Average potential, spheropole and the zero of band energies

Aim. I want the cell average of the electrostatic potential obtained by summing the potentials of identical cell charges over a lattice, and what this average does to Hartree-Fock bands and to the energy.

Conventions. I write the potential of a charge q as q/r (4πε₀ = 1) and restore the factor 1/(4πε₀) for the numbers. The electron has charge −e. V is the volume of the primitive cell Ω, R runs over the lattice vectors and G over the reciprocal lattice vectors.

Premises

The total charge density ρ(r), electrons plus nuclei, is periodic. I partition it as

ρ(r) = Σ_R c(r − R),

where the cell charge c is smooth and decays at least exponentially, nuclei being smeared. It may extend beyond Ω. I require

(P1) ∫ c d³r = 0
(P2) ∫ c r_i d³r = 0
(P3) ∫ c r_i r_j d³r = (Q/3) δ_ij, with Q = ∫ c r² d³r.

P3 says that the traceless quadrupole vanishes. The trace Q is what remains of the second moments, and I call it the spheropole. Moving the origin by t changes Q by −2t·∫ c r d³r + t² ∫ c d³r, which is zero by P1 and P2. So Q belongs to the cell charge and not to my choice of origin.

Step 1. The direct sum converges absolutely

One cell charge produces v(r) = ∫ c(r′)/|r − r′| d³r′. In its multipole expansion the terms in 1/r, 1/r² and 1/r³ carry the charge, the dipole and the traceless quadrupole. All three vanish, so |v| falls at least as fast as 1/r⁴ at large r. Since 4 > 3, the sum

Φ(r) = Σ_R v(r − R)

converges absolutely, and v is absolutely integrable over all space. Φ is therefore independent of the order of summation, and it is periodic, because a lattice translation merely reorders the sum.

Step 2. The cell average is an integral over all space

Absolute convergence lets me exchange sum and integral. The translates of Ω tile space, hence

Φ̄ = (1/V) ∫_Ω Σ_R v(r − R) d³r = (1/V) ∫ v(r) d³r, the last integral over all space.

Step 3. The integral follows from the spheropole

Let v̂(k) = ∫ v exp(−ik·r) d³r, and likewise ĉ(k). Because v is absolutely integrable, v̂ is continuous, and the integral I need is its limit at k → 0. Poisson's equation −∇²v = 4πc becomes k² v̂(k) = 4π ĉ(k). I expand the exponential in ĉ:

ĉ(k) = ∫ c d³r − i Σ_i k_i ∫ c r_i d³r − ½ Σ_ij k_i k_j ∫ c r_i r_j d³r + O(k³).

The first two terms vanish by P1 and P2. With P3 the third is −½ (Q/3) k², so ĉ(k) = −Q k²/6 + O(k³). Then v̂(k) = −(2π/3) Q + O(k), and

Φ̄ = −(2π/(3V)) ∫ c r² d³r = −2πQ/(3V).   (A)

Step 4. Comparison with the Ewald potential

With ρ_G the Fourier coefficients of ρ, the Ewald potential with the G = 0 term omitted is

Φ_E(r) = Σ_{G≠0} (4π ρ_G/G²) exp(iG·r).

Each exponential with G ≠ 0 integrates to zero over Ω, so Φ_E averages to zero. Both Φ and Φ_E solve Poisson's equation with the same neutral ρ. Their difference is harmonic, periodic and hence bounded, so by Liouville's theorem it is constant. Averaging fixes the constant:

Φ(r) = Φ_E(r) + Φ̄.   (B)

Step 5. Dependence on the partition

Let c′ be another cell charge that satisfies the premises and builds the same ρ, with spheropole Q′. Φ_E depends on ρ alone and stays put. From (A) and (B), Φ′ − Φ = −2π(Q′ − Q)/(3V). Step 8 gives a pair with Q′ ≠ Q.

Step 6. Bands move rigidly

In a local basis the Hartree-Fock equations at wavevector k are F(k) C(k) = S(k) C(k) ε(k), with S the overlap matrix. For a given density matrix the kinetic and exchange parts of F do not contain the zero of Φ. The constant potential energy −eΦ̄ has the matrix −eΦ̄ S(k), so

F_direct(k) = F_E(k) − eΦ̄ S(k).

If F_E C = S C ε, then F_direct C = S C (ε − eΦ̄). The coefficients are the same, and each band energy at each k moves by −eΦ̄. With a fixed number of electrons filling the lowest levels, the same orbitals are occupied. A density matrix that reproduces itself with F_E therefore does so with F_direct, and energy differences within one calculation, the gap among them, are unchanged.

Step 7. The energy of a neutral cell stays

The electrostatic energy per cell is ½ ∫_Ω ρΦ d³r, minus self-energies of the smeared nuclei that do not contain the zero of Φ. Replacing Φ_E by Φ adds ½ Φ̄ ∫_Ω ρ d³r = 0. With N electrons per cell, the electrons contribute −½ N eΦ̄ and the nuclei +½ N eΦ̄. Kinetic and exchange energies depend on the unchanged density matrix, so the total energy is unchanged.

Step 8. Two cell charges for rock-salt MgO

My model replaces each ion, nucleus and electrons together, by a normalized Gaussian exp(−r²/(2s²))/(2πs²)^(3/2) times its charge: +Ze with width s_M for Mg, −Ze with width s_O for O. The cubic lattice constant is a, the nearest-neighbour distance d = a/2, and V = a³/4 = 2d³.

Cell A: one Mg ion at the origin, and one sixth of an O ion at each of its six neighbour sites.
Cell B: one O ion at the origin, and one sixth of a Mg ion at each of its six neighbour sites.

Every ion has six neighbours of the other kind, so the sixths add up to whole ions and both cells build the same crystal. P1 holds by counting and P2 by inversion symmetry. A unit Gaussian centred at t has second moments t_i t_j + s² δ_ij, and the average of t_i t_j over the six neighbours is (d²/3) δ_ij, so P3 holds too. Taking traces,

Q_A = Ze (3s_M² − d² − 3s_O²)
Q_B = Ze (3s_M² + d² − 3s_O²).

The two differ by 2Ze d². Inserting them in (A) with V = 2d³,

Φ̄_A = (πZe/(3d³)) (d² + 3s_O² − 3s_M²)
Φ̄_B = (πZe/(3d³)) (−d² + 3s_O² − 3s_M²).

Step 9. A check by direct summation

I let both widths be equal and shrink to zero, so (A) predicts Φ̄_A = πZe/(3d). In units of d, Mg sits on integer triples with even sum and O on those with odd sum. I take the point P = (½, ½, ½). The reflection x → 1 − x swaps Mg and O, so it reverses the sign of ρ and of Φ_E. It leaves P fixed. Hence Φ_E(P) = 0, and the direct sum at P must equal Φ̄_A.

I sum the cells A whose Mg lies in the block 1 − N ≤ i, j, k ≤ N. Full ionic charges in the block cancel at P by the same reflection. What is left sits at the faces: an O ion on a face lacks one neighbour there, which leaves an excess +Ze/6, and one step outside each Mg ion on a face sits −Ze/6. Opposite faces have Mg and O interchanged, so together they cover each face position once. Three pairs of faces give

Φ_N(P) = (Ze/(2d)) Σ_{j,k} [1/r₋ − 1/r₊], r±² = (N ± ½)² + (j − ½)² + (k − ½)²,

with j and k from 1 − N to N. For N → ∞ the sum becomes the solid angle of one cube face seen from the centre, 4π/6, and Φ_N(P) → πZe/(3d), as predicted. At N = 20 the sum gives 1.0475 Ze/d, against π/3 = 1.0472.

Step 10. Numbers for the MgO model

I assume a = 4.2 Å, Z = 2, s_M = 0.3 Å and s_O = 0.6 Å. Then d = 2.10 Å and V = 18.5 Å³. The spheropoles are Q_A = −10.4 e Å² and Q_B = 7.20 e Å². With the factor 1/(4πε₀) restored in (A),

cell A: Φ̄_A = 17.0 V, band shift −eΦ̄_A = −17.0 eV
cell B: Φ̄_B = −11.7 V, band shift −eΦ̄_B = 11.7 eV,

both relative to the Ewald zero. The two sets of bands are displaced by 28.7 eV against each other. If I give the model the compiled MgO gap of 7.83 eV (listed by Miglio 2020), the valence edge from cell B lies 20.9 eV above the conduction edge from cell A, although both calculations describe the same crystal with the same gap and the same energy per cell. Subtracting −eΦ̄ from each set brings both back to the common Ewald zero.

Cell A puts the bands below the Ewald zero and cell B puts them above it, and the distance between the two stays at 28.7 eV for every O width shown. The curves give the band shift −eΦ̄ of each cell against s_O, with a = 4.2 Å, Z = 2 and s_M = 0.3 Å held fixed. A wider O ion moves both sets of bands down by the same amount.

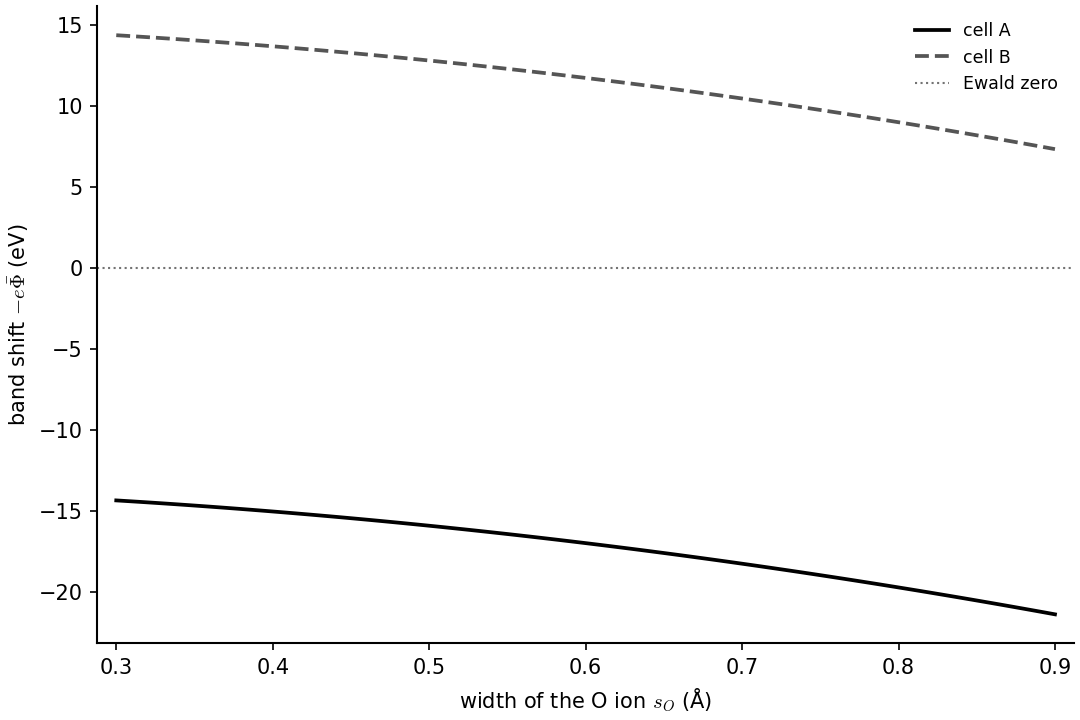

